# Appendix: Difference step for a Jacobian entry with exponential bias dependence

## Premises and conventions

A model silicon diode at 77 K carries the current

$$F(V)=I_0\,e^{V/V_T},\qquad V_T=\frac{k_BT}{q},$$

with forward bias $V>0$, elementary charge $q$ and fixed $I_0>0$. The thermal voltage is $V_T=$ 0.00664 V. The Jacobian entry is $F'=F/V_T$. It is approximated by the forward difference

$$D=\frac{\hat F(V+h)-\hat F(V)}{h},\qquad h>0,$$

where a computed value is $\hat F=F(1+\delta)$ with $|\delta|\le\varepsilon$ and $0<\varepsilon<1$. The step $h$ is the difference of the two stored voltages, and the subtraction and division in $D$ are taken as exact. The relative derivative error is $\eta=D/F'-1$. Its bound is the largest $|\eta|$ that the rounding errors $\delta$ allow.

In double precision with rounding to nearest, one operation has a relative error of at most the unit roundoff $u=$ 1.11 × 10⁻¹⁶, provided that no overflow or underflow occurs. Rounding the quotient $V/V_T$ shifts the exponent by at most $uV/V_T$. The exponential routine is assumed to add at most $c\,u$ with $c=$ 2, and the product with $I_0$ adds at most $u$. To first order in $u$, the relative error of $F$ is therefore at most $(V/V_T+c+1)u$. At a bias of 1.0 V this equals 1.71 × 10⁻¹⁴. The assumed bound $\varepsilon=$ 2 × 10⁻¹⁴ lies above it and is used at every bias below.

## Wrong attempt: the step scaled with the bias

**This derivation is wrong, and so is its result.**

Taylor expansion of $F(V+h)$ gives, to leading order, a truncation error $hF''/2$ and a rounding error of at most $2\varepsilon F/h$. Relative to $F'$, the bound is

$$\frac{h}{2}\frac{F''}{F'}+\frac{2\varepsilon}{h}\frac{F}{F'}. \tag{1}$$

The variable being perturbed is $V$, so $V$ is taken as the voltage scale of $F$:

$$\frac{F'}{F}=\frac1V,\qquad \frac{F''}{F'}=\frac1V. \tag{2}$$

The bound becomes $(h/V)/2+2\varepsilon V/h$. Setting its derivative with respect to $h$ to zero gives

$$h_w=2\sqrt\varepsilon\,V, \tag{3}$$

with a claimed error of at most $2\sqrt\varepsilon$. At 1.0 V the step is 2.83 × 10⁻⁷ V and the claimed bound is 2.83 × 10⁻⁷.

## Symptom

The derivative $F/V_T$ is known, so the claim can be checked. Let $x=h/V_T$. With exact function values the relative error of the difference quotient is

$$\tau(x)=\frac{e^x-1}{x}-1=x\int_0^1(1-t)\,e^{xt}\,dt. \tag{4}$$

For the step $h_w$ at 1.0 V this gives $\tau=$ 2.13 × 10⁻⁵. Rounding changes $\eta$ by at most $\varepsilon(e^x+1)/x=$ 9.38 × 10⁻¹⁰. Even if rounding cancels as much of the truncation error as it can, an error of 2.13 × 10⁻⁵ remains. This is 75.4 times the claimed bound, so the claim fails for every allowed pair of rounding errors.

The low-bias limit gives a second symptom. As $V\to0$, the step $h_w$ tends to zero and the rounding bound $\varepsilon(e^x+1)/x$ grows without limit, although $F'$ tends to the finite value $I_0/V_T$.

## Faulty line

Line (2) is at fault. Differentiating the exponential gives

$$\frac{F'}{F}=\frac{F''}{F'}=\frac1{V_T}.$$

These ratios do not depend on the bias. A shift of $V$ by $a$ multiplies $F$, $F'$ and $F''$ by the same factor $e^{a/V_T}$, which cancels in both ratios. Line (2) agrees with them at the single bias $V=V_T$.

## Mended derivation

Let $\delta_1$ and $\delta_0$ be the rounding errors at $V+h$ and $V$. Inserting the computed values into $D$ and dividing by $F'=F/V_T$ gives

$$\eta=\frac{e^x-1-x}{x}+\frac{e^x\delta_1-\delta_0}{x}.$$

The first term is positive for $x>0$. The largest $|\eta|$ therefore occurs at $\delta_1=\varepsilon$, $\delta_0=-\varepsilon$:

$$B(x)=\frac{e^x-1-x+\varepsilon(e^x+1)}{x}. \tag{5}$$

Differentiation gives

$$x^2B'(x)=(1+\varepsilon)(x-1)e^x+1-\varepsilon. \tag{6}$$

The right-hand side equals $-2\varepsilon$ at $x=0$. Its slope $(1+\varepsilon)xe^x$ is positive for $x>0$, and it grows without limit. It therefore has one positive zero $x_*$, where $B$ has its minimum. This zero satisfies

$$(1-x_*)e^{x_*}=\frac{1-\varepsilon}{1+\varepsilon},\qquad B(x_*)=(1+\varepsilon)e^{x_*}-1. \tag{7}$$

For small $\varepsilon$, the left-hand side of the first equation is $1-x_*^2/2-x_*^3/3+O(x_*^4)$ and the right-hand side is $1-2\varepsilon+O(\varepsilon^2)$. Matching powers of $\sqrt\varepsilon$ yields

$$x_*=2\sqrt\varepsilon-\frac{4}{3}\,\varepsilon+O(\varepsilon^{3/2}),\qquad B(x_*)=2\sqrt\varepsilon+\frac{5}{3}\,\varepsilon+O(\varepsilon^{3/2}).$$

To leading order in $\sqrt\varepsilon$, the optimal step and its error bound are

$$\boxed{h_{\rm opt}=2\sqrt\varepsilon\,V_T,\qquad |\eta|\le2\sqrt\varepsilon.} \tag{8}$$

Truncation and rounding each contribute $\sqrt\varepsilon$. At 77 K the step is $h_{\rm opt}=$ 1.88 × 10⁻⁹ V, and the full bound (5) at this step is 2.83 × 10⁻⁷. For fixed $\varepsilon$, neither value depends on the bias or on $I_0$.

The step $h$ is varied in the plot of the full bound (5) and its truncation and rounding parts, with $T=$ 77 K and $\varepsilon=$ 2 × 10⁻¹⁴ held fixed. The bound is lowest near $h_{\rm opt}$, where the two parts cross. At the wrong step $h_w$ for a bias of 1.0 V, truncation makes up almost the whole bound.

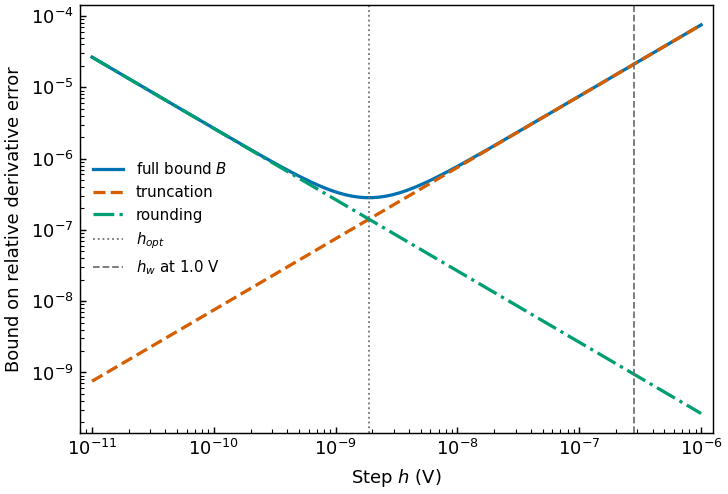

## Size of the error

Let $r=V/V_T$. The wrong step corresponds to $x=2r\sqrt\varepsilon$. At fixed $r$ and to leading order in $\sqrt\varepsilon$, equation (5) gives

$$B_w=\sqrt\varepsilon\left(r+\frac1r\right),\qquad \frac{B_w}{2\sqrt\varepsilon}=\frac{1}{2}\left(r+\frac1r\right). \tag{9}$$

The term in $r$ comes from truncation and the term in $1/r$ from rounding. The values for the model diode at 77 K are:

| Bias (V) | $r$ | $h_w$ (V) | $B_w$ | $B_w/(2\sqrt\varepsilon)$ |
|---|---|---|---|---|
| 0.00100 | 0.151 | 2.83 × 10⁻¹⁰ | 9.60 × 10⁻⁷ | 3.39 |
| 0.5 | 75.4 | 1.41 × 10⁻⁷ | 1.07 × 10⁻⁵ | 37.7 |
| 1.0 | 151 | 2.83 × 10⁻⁷ | 2.13 × 10⁻⁵ | 75.4 |

In the first row $r<1$: the wrong step is shorter than $h_{\rm opt}$ and rounding gives the larger part of the bound. In the other two rows $r>1$: the step is too long and truncation gives the larger part. At 1.0 V, scaling with the bias raises the error bound by a factor of 75.4.

The derivative error enters Newton's method directly. Let $F(V_*)=J$ for a prescribed current $J$, let the residual $F-J$ be evaluated exactly, and let $d$ be the distance of the current iterate from $V_*$. Replacing $F'$ by $D=(1+\eta)F'$ gives the next distance

$$d_{\rm new}=d-\frac{F'd+O(d^2)}{(1+\eta)F'}=\frac{\eta}{1+\eta}\,d+O(d^2).$$

To first order in $\eta$, the linear part of the distance is multiplied by $\eta$ in each iteration. The factor in the last column of the table is therefore also the factor by which the wrong step raises the bound on this multiplier.